\section*{The fastest-growing wavelength of in-phase step meandering}

\subsection*{Geometry and premises}

I consider a vicinal surface that grows by step flow, and I want the wavelength at which a small waviness of its steps is amplified fastest. The steps are one atom high and form an infinite train with mean spacing $L$. The $x$ axis runs along the straight steps. The $y$ axis points downhill, which is the direction in which the steps advance. Step $n$ lies at
\begin{equation}
y_n(x,t)=nL+v_0t+\zeta_n(x,t),
\label{eq:position}
\end{equation}
where $v_0$ is the speed of the straight train and $\zeta_n$ is the meander. Terrace $n$ lies between steps $n$ and $n+1$, so it has an ascending step behind it and a descending step ahead of it. I call a place with $\zeta_n>0$ a protrusion and a place with $\zeta_n<0$ a bay.

I write $c$ for the number of adatoms per unit area, $F$ for the number of atoms deposited per unit area and time, $D$ for the adatom diffusion coefficient, and $\Omega$ for the area of one surface site. The deposition rate in monolayers per unit time is then $\Omega F$. A subscript $x$ denotes a partial derivative, and a prime denotes the derivative of a function of one variable. My premises are the following.

\begin{enumerate}
\item The temperature $T$ and the flux $F>0$ are uniform and constant. The adatoms form an ideal dilute gas, $\Omega c\ll1$, and diffuse isotropically. They neither desorb nor nucleate islands.
\item Attachment is one-sided. A step exchanges no atoms with its upper terrace, which corresponds to an infinite Ehrlich--Schwoebel barrier. It is in local equilibrium with the adatoms next to it on its lower terrace.
\item A step has a free energy per unit length $\beta(\theta)$, a smooth function of the angle $\theta$ between its tangent and the $x$ axis, with $\beta(0)+\beta''(0)>0$. There is no interaction energy between steps and no diffusion along their edges.
\item The adatom field is quasi-static. I drop $\partial c/\partial t$ from the diffusion equation, and I drop from the balance at each step the adatoms swept up by its motion.
\item The meander is small enough for me to keep terms of first order in $\zeta_n$ and discard the rest.
\end{enumerate}

\subsection*{Equilibrium density at a curved step}

For one step with a periodic profile $\zeta(x)$, the angle is $\theta=\arctan\zeta_x$ and the element of length is $\sqrt{1+\zeta_x^2}\,dx$. I need the free energy $G$ of one period to second order, because its variation is then correct to first order:
\begin{equation}
G=\int\beta(\theta)\sqrt{1+\zeta_x^2}\,dx
\simeq\int\left[\beta(0)+\beta'(0)\,\zeta_x+\frac12\tilde\beta\,\zeta_x^2\right]dx,
\qquad
\tilde\beta=\beta(0)+\beta''(0).
\label{eq:energy}
\end{equation}
The coefficient $\tilde\beta$ is the step stiffness. Its first part comes from the added length of the step and its second part from the change of orientation. The term linear in $\zeta_x$ integrates to zero over a period.

A displacement $\delta\zeta(x)$ adds $\delta\zeta\,dx/\Omega$ atoms to the crystal in the interval $dx$. After an integration by parts, it changes the free energy by $\delta G=-\tilde\beta\int\zeta_{xx}\,\delta\zeta\,dx$. The chemical potential of an atom at the step, measured from its value at a straight step, is therefore
\begin{equation}
\mu=-\Omega\tilde\beta\,\zeta_{xx}.
\label{eq:mu}
\end{equation}
With the same zero, the ideal adatom gas has the chemical potential $k_BT\ln(c/c_{\mathrm{eq}})$, where $c_{\mathrm{eq}}$ is the density in equilibrium with a straight step. Equating the two and expanding the exponential for $|\mu|\ll k_BT$, I obtain the Gibbs--Thomson condition
\begin{equation}
c=c_{\mathrm{eq}}\left(1-\Gamma\zeta_{xx}\right),
\qquad
\Gamma=\frac{\Omega\tilde\beta}{k_BT}.
\label{eq:gt}
\end{equation}
The capillary length $\Gamma$ is positive by the third premise. At the tip of a protrusion $\zeta_{xx}<0$, so the equilibrium density there exceeds $c_{\mathrm{eq}}$.

\subsection*{The growth problem and the straight train}

By the first and fourth premises, the density on terrace $n$ obeys
\begin{equation}
D\nabla^2c+F=0.
\label{eq:diffusion}
\end{equation}
The unit normal of a step, pointing into its lower terrace, is $\boldsymbol\nu=(-\zeta_x,1)/\sqrt{1+\zeta_x^2}$. The second premise gives one boundary condition at each edge of the terrace:
\begin{equation}
c=c_{\mathrm{eq}}\left(1-\Gamma\,\partial_x^2\zeta_n\right)\quad\text{at }y=y_n,
\qquad
\boldsymbol\nu\cdot\nabla c=0\quad\text{at }y=y_{n+1}.
\label{eq:boundary}
\end{equation}
The adatom current is $-D\nabla c$, so step $n$ receives $D\,\boldsymbol\nu\cdot\nabla c$ atoms per unit length and time. Each atom adds the area $\Omega$, and the normal velocity of the step is $\Omega D\,\boldsymbol\nu\cdot\nabla c$. By Eq.~\eqref{eq:position} this velocity also equals $(v_0+\partial_t\zeta_n)/\sqrt{1+(\partial_x\zeta_n)^2}$. The square roots cancel and leave
\begin{equation}
v_0+\partial_t\zeta_n=\Omega D\left(\partial_yc-\partial_x\zeta_n\,\partial_xc\right)\quad\text{at }y=y_n.
\label{eq:velocity}
\end{equation}

On terrace $n$ I use the coordinate $\eta=y-nL-v_0t$. For straight steps the problem reduces to $Dc_0''=-F$ with $c_0(0)=c_{\mathrm{eq}}$ and $c_0'(L)=0$. Integrating twice and inserting the slope at $\eta=0$ into Eq.~\eqref{eq:velocity}, I find
\begin{equation}
c_0(\eta)=c_{\mathrm{eq}}+\frac{F}{D}\left(L\eta-\frac{\eta^2}{2}\right),
\qquad
v_0=\Omega Dc_0'(0)=\Omega FL.
\label{eq:straight}
\end{equation}
Each step thus collects the whole flux that falls on the terrace ahead of it.

This solution turns the fourth premise into conditions on the parameters. The dropped time derivative is $-v_0c_0'$, and its magnitude is at most $\Omega F^2L^2/D$, which I compare with $F$. The swept-up current is at most $v_0c_0(L)$, which I compare with $FL$. The two ratios must satisfy
\begin{equation}
\mathrm{Pe}=\frac{\Omega FL^2}{D}\ll1,
\qquad
\Omega c_0(L)=\Omega c_{\mathrm{eq}}+\frac{\mathrm{Pe}}{2}\ll1.
\label{eq:quasistatic}
\end{equation}
The slowest transient on a terrace, proportional to $\sin(\pi\eta/2L)$, decays at the rate $\pi^2D/4L^2$. For a meander that grows at a rate $s$, I therefore also require $|s|L^2/D\ll1$.

\subsection*{Linear stability}

The linearised problem is invariant under translation along $x$, in time, and from one step to the next. I can therefore treat each Fourier mode separately:
\begin{equation}
\zeta_n=\varepsilon\,e^{iqx+in\phi+st},
\qquad
c=c_0(\eta)+u(\eta)\,\zeta_n.
\label{eq:mode}
\end{equation}
Real parts are understood. The wave number is $q>0$, and $\phi$ is the phase shift between neighbouring steps, so that $\zeta_{n+1}=e^{i\phi}\zeta_n$. The fifth premise now means that $|\zeta_n|/L$, $q|\zeta_n|$ and $\Gamma q^2|\zeta_n|$ are all small compared with one. Since $c_0$ already balances the flux, Eq.~\eqref{eq:diffusion} gives
\begin{equation}
u''=q^2u.
\label{eq:u}
\end{equation}

I transfer the boundary conditions to the unperturbed edges by Taylor expansion. At the ascending step, $\eta=\zeta_n$, the density is $c_{\mathrm{eq}}+[c_0'(0)+u(0)]\zeta_n$, and it must equal $c_{\mathrm{eq}}(1+\Gamma q^2\zeta_n)$. At the descending step, $\eta=L+\zeta_{n+1}$, the product $\partial_x\zeta_{n+1}\,\partial_xc$ is of second order, so the condition of zero current becomes $c_0''(L)\zeta_{n+1}+u'(L)\zeta_n=0$. With $c_0'(0)=FL/D$ and $c_0''=-F/D$, these two conditions read
\begin{equation}
u(0)=c_{\mathrm{eq}}\Gamma q^2-\frac{FL}{D},
\qquad
u'(L)=\frac{F}{D}\,e^{i\phi}.
\label{eq:ubc}
\end{equation}
As solutions of Eq.~\eqref{eq:u} I choose $\cosh q(L-\eta)$, whose slope vanishes at $\eta=L$, and $\sinh q\eta$, which vanishes at $\eta=0$. Each condition then fixes one coefficient:
\begin{equation}
u(\eta)=u(0)\,\frac{\cosh q(L-\eta)}{\cosh qL}
+\frac{Fe^{i\phi}}{Dq}\,\frac{\sinh q\eta}{\cosh qL}.
\label{eq:usolution}
\end{equation}

The first-order part of Eq.~\eqref{eq:velocity} has two contributions, one from evaluating $c_0'$ at the displaced step and one from the perturbed field:
\begin{equation}
s=\Omega D\left[c_0''(0)+u'(0)\right]=\Omega D\left[u'(0)-\frac{F}{D}\right].
\label{eq:rate}
\end{equation}
Differentiating Eq.~\eqref{eq:usolution} gives $u'(0)=-q\,u(0)\tanh qL+Fe^{i\phi}/(D\cosh qL)$. Inserting $u(0)$ from Eq.~\eqref{eq:ubc}, I arrive at the dispersion relation
\begin{equation}
s(q,\phi)=\Omega F\left[qL\tanh qL-1+\frac{e^{i\phi}}{\cosh qL}\right]
-\Omega Dc_{\mathrm{eq}}\Gamma q^3\tanh qL.
\label{eq:dispersion}
\end{equation}
For $q\to0$ this tends to $\Omega F(e^{i\phi}-1)$. The same rate follows from Eq.~\eqref{eq:straight} applied to straight steps with unequal spacings, for which $dy_n/dt=\Omega F(y_{n+1}-y_n)$.

The amplitude grows at the rate given by the real part,
\begin{equation}
\operatorname{Re}s(q,\phi)=s(q,0)-\Omega F\,\frac{1-\cos\phi}{\cosh qL}.
\label{eq:phase}
\end{equation}
The subtracted term is non-negative and vanishes at $\phi=0$. At each wave number the in-phase meander is therefore the fastest. From here on I set $\phi=0$, omit the step index, and write $s(q)$ for the rate, which is now real.

\subsection*{The band of growing modes}

Before expanding in $qL$, I need to know where the growing modes lie. I define
\begin{equation}
z=qL,
\qquad
p=\frac{FL^3}{Dc_{\mathrm{eq}}\Gamma},
\label{eq:scaled}
\end{equation}
in terms of which Eq.~\eqref{eq:dispersion} becomes
\begin{equation}
\frac{s}{\Omega F}=g(z)-\frac{h(z)}{p},
\qquad
g(z)=z\tanh z-1+\frac{1}{\cosh z},
\qquad
h(z)=z^3\tanh z.
\label{eq:gh}
\end{equation}
The identity $1-1/\cosh z=\tanh z\,\tanh(z/2)$ lets me take out a positive factor:
\begin{equation}
\frac{s}{\Omega F}=\tanh z\left[z-\tanh\frac z2-\frac{z^3}{p}\right].
\label{eq:factored}
\end{equation}
For $z>0$ we have $0<\tanh(z/2)<z/2$, so the bracket lies strictly between $z/2-z^3/p$ and $z-z^3/p$. It follows that
\begin{equation}
s>0\quad\text{for }0<z\le\sqrt{p/2},
\qquad
s<0\quad\text{for }z\ge\sqrt p.
\label{eq:band}
\end{equation}
Under my premises the infinite straight train is thus unstable at any positive flux. Since $s$ is continuous and vanishes at $z=0$, it takes its largest value at a stationary point inside $0<z<\sqrt p$. If $p\ll1$, every growing mode has $qL\ll1$, and an expansion in $z$ covers the whole unstable band. I take $p\ll1$ as my sixth premise.

\subsection*{Long waves and the fastest mode}

The Taylor series of $\tanh z$ and $1/\cosh z$ give
\begin{equation}
g(z)=\frac{z^2}{2}-\frac{z^4}{8}+\frac{7z^6}{144}+O(z^8),
\qquad
h(z)=z^4-\frac{z^6}{3}+\frac{2z^8}{15}+O(z^{10}).
\label{eq:series}
\end{equation}
To order the terms consistently I put $z=k\sqrt p$, so that $k<1$ throughout the band. Then
\begin{equation}
\frac{s}{\Omega F}=p\left(\frac{k^2}{2}-k^4\right)
+p^2\left(\frac{k^6}{3}-\frac{k^4}{8}\right)+O(p^3).
\label{eq:ordered}
\end{equation}
The quadratic term of $g$ and the quartic term of $h/p$ are both of first order in $p$. The quartic term of $g$ is smaller than that of $h/p$ by the factor $p/8$ and belongs to the next order. Keeping the first order and restoring the dimensions, I get
\begin{equation}
s(q)=\frac12\,\Omega FL^2q^2-\Omega DLc_{\mathrm{eq}}\Gamma q^4.
\label{eq:longwave}
\end{equation}

The stationary point satisfies $\Omega FL^2q=4\Omega DLc_{\mathrm{eq}}\Gamma q^3$, whose positive root is
\begin{equation}
q_m=\frac12\sqrt{\frac{FL}{Dc_{\mathrm{eq}}\Gamma}}=\frac{\sqrt p}{2L}.
\label{eq:qm}
\end{equation}
The second derivative of $s$ there is $-2\Omega FL^2$, so the point is a maximum. The most unstable wavelength is
\begin{equation}
\boxed{\;\lambda_m=\frac{2\pi}{q_m}=4\pi\sqrt{\frac{Dc_{\mathrm{eq}}\Gamma}{FL}},
\qquad
\Gamma=\frac{\Omega\tilde\beta}{k_BT}.\;}
\label{eq:result}
\end{equation}
This result holds under the five initial premises and $p\ll1$. By Eq.~\eqref{eq:qm}, the last condition amounts to $q_mL\ll1$.

At $q_m$ the second term of Eq.~\eqref{eq:longwave} removes half of the first, and the growth rate is
\begin{equation}
s_m=\frac{\Omega F^2L^3}{16\,Dc_{\mathrm{eq}}\Gamma}=\frac{\Omega Fp}{16}.
\label{eq:sm}
\end{equation}
The rate in Eq.~\eqref{eq:longwave} changes sign at $q=\sqrt2\,q_m$, so waves shorter than $\lambda_c=\lambda_m/\sqrt2$ decay. During the time $1/s_m$ in which the fastest mode grows by a factor $e$, the number of monolayers deposited is
\begin{equation}
N_e=\frac{\Omega F}{s_m}=\frac{16}{p}=\left(\frac{\lambda_m}{\pi L}\right)^2.
\label{eq:layers}
\end{equation}
At fixed temperature and terrace width, a fourfold flux therefore halves the wavelength and divides $N_e$ by four.

\subsection*{The two terms as currents along the terrace}

I can identify the transport behind each term of Eq.~\eqref{eq:longwave} by integrating Eq.~\eqref{eq:u} across the terrace. This gives $u'(L)-u'(0)=q^2\int_0^Lu\,d\eta$. For the in-phase mode $u'(L)=F/D$, so Eq.~\eqref{eq:rate} becomes $s=-\Omega Dq^2\int_0^Lu\,d\eta$. That is a conservation law,
\begin{equation}
\partial_t\zeta=-\Omega\,\partial_xJ,
\qquad
J=-D\int_0^L\partial_xc\,d\eta=-D\,\zeta_x\int_0^Lu\,d\eta,
\label{eq:conservation}
\end{equation}
in which $J$ is the total adatom current along one terrace.

To leading order in $qL$, Eq.~\eqref{eq:u} makes $u$ linear in $\eta$, and Eq.~\eqref{eq:ubc} fixes it as $u=c_{\mathrm{eq}}\Gamma q^2-F(L-\eta)/D$. Integrating, and using $\zeta_{xxx}=-q^2\zeta_x$, I find
\begin{equation}
J=\frac12FL^2\,\zeta_x+DLc_{\mathrm{eq}}\Gamma\,\zeta_{xxx}.
\label{eq:current}
\end{equation}
Insertion into Eq.~\eqref{eq:conservation} reproduces Eq.~\eqref{eq:longwave}.

The first current comes from the part $-c_0'(\eta)\zeta$ of the density, which is the straight-step profile carried along with the meander. At fixed $y$, a point in front of a protrusion is closer to the absorbing step than a point in front of a bay, so this part of the density is lower there. Deposited atoms consequently diffuse towards the protrusions and amplify them. The second current equals $-(DLc_{\mathrm{eq}}/k_BT)\,\partial_x\mu$ by Eq.~\eqref{eq:mu}. It carries atoms from the protrusions to the bays through a channel of width $L$ and smooths the step.

\subsection*{The leading corrections}

To find the error of Eq.~\eqref{eq:result} within the model, I return to Eq.~\eqref{eq:gh}, whose stationary points satisfy $p=h'(z)/g'(z)$. With the series in Eq.~\eqref{eq:series}, this condition is
\begin{equation}
p=4z^2\,\frac{1-\frac12z^2+\frac{4}{15}z^4+O(z^6)}{1-\frac12z^2+\frac{7}{24}z^4+O(z^6)}
=4z^2\left[1-\frac{z^4}{40}+O(z^6)\right].
\label{eq:stationary}
\end{equation}
The right-hand side increases with $z$ at small $z$, so for small $p$ the band contains a single stationary point, which I call $z_*$. The terms in $z^2$ cancel between numerator and denominator, so the wavelength has no correction of first order in $p$. Putting $z^4=p^2/16$ in the bracket and solving for $z$, I obtain $z_*=\frac12\sqrt p\,[1+\frac15(p/16)^2+O(p^3)]$.

For the corresponding rate, I evaluate Eq.~\eqref{eq:ordered} at $k=1/2$; the displacement of the maximum does not contribute at that order. The wavelength $\lambda_*=2\pi L/z_*$ and the rate $s_*$ at the maximum of the unexpanded dispersion relation are thus
\begin{equation}
\lambda_*=\lambda_m\left[1-\frac15\left(\frac{p}{16}\right)^2+O(p^3)\right],
\qquad
s_*=s_m\left[1-\frac{p}{24}+O(p^2)\right].
\label{eq:corrections}
\end{equation}

\subsection*{Numerical illustration}

I take a model of a vicinal Ag(111) contact layer with terraces of width $L=10\,\mathrm{nm}$, growing at $T=400\,\mathrm{K}$ with $\Omega F=0.02$ monolayers per second. I assume that the premises above apply to it, including one-sided attachment and the absence of edge diffusion. I also assume four round parameters: a site area $\Omega=0.07\,\mathrm{nm^2}$, a diffusion coefficient $D=10^{-4}\,\mathrm{cm^2/s}$, an equilibrium adatom coverage $\Omega c_{\mathrm{eq}}=10^{-8}$, and a stiffness $\tilde\beta=1\,\mathrm{eV/nm}$. The results below belong to this model and are not properties of silver.

These inputs give the flux $F=0.286\,\mathrm{nm^{-2}\,s^{-1}}$, the equilibrium density $c_{\mathrm{eq}}=1.43 \times 10^{-7}\,\mathrm{nm^{-2}}$, the step speed $v_0=0.20\,\mathrm{nm/s}$ and the capillary length $\Gamma=2.03\,\mathrm{nm}$. The conditions in Eq.~\eqref{eq:quasistatic} are met, with $\mathrm{Pe}=2.0 \times 10^{-10}$ and $\Omega c_0(L)=1.01 \times 10^{-8}$. The expansion parameter is $p=0.0985$, which gives $q_mL=0.157$. Equation~\eqref{eq:result} then yields
\begin{equation}
\lambda_m=400\,\mathrm{nm},
\label{eq:number}
\end{equation}
or $40.0$ terrace widths. Waves shorter than $\lambda_c=283\,\mathrm{nm}$ decay. The fastest mode grows at the rate $s_m=1.23 \times 10^{-4}\,\mathrm{s^{-1}}$, so its amplitude increases by a factor $e$ during the deposition of $N_e=162$ monolayers. The remaining quasi-static condition is also met, since $s_mL^2/D=1.2 \times 10^{-12}$.

Locating the maximum of Eq.~\eqref{eq:gh} numerically, I find a rate $s_*$ that lies $0.41$ percent below $s_m$, while Eq.~\eqref{eq:corrections} predicts $0.41$ percent. The wavelength $\lambda_*$ lies below $\lambda_m$ by the fraction $7.5 \times 10^{-6}$, against the predicted $7.6 \times 10^{-6}$. The unexpanded dispersion relation thus places the fastest meander of this model at $\lambda_*=400\,\mathrm{nm}$.

The peak of the in-phase growth rate stays close to $q_m$ even when $p$ is not small, as the figure shows by comparing the full relation, Eq.~\eqref{eq:gh}, with the long-wave form, Eq.~\eqref{eq:longwave}, in units of $q_m$ and $s_m$ for each $p$. At the model's value $p=0.0985$ the two curves nearly coincide. For $p=4$ and $p=16$, which lie outside my sixth premise, the peak is visibly lower than $s_m$ and the band of growing modes extends beyond $\sqrt2\,q_m$.

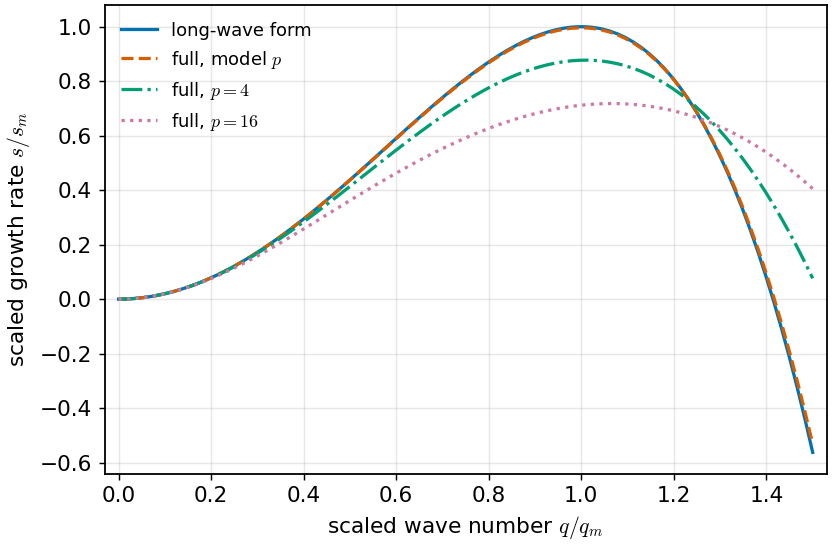

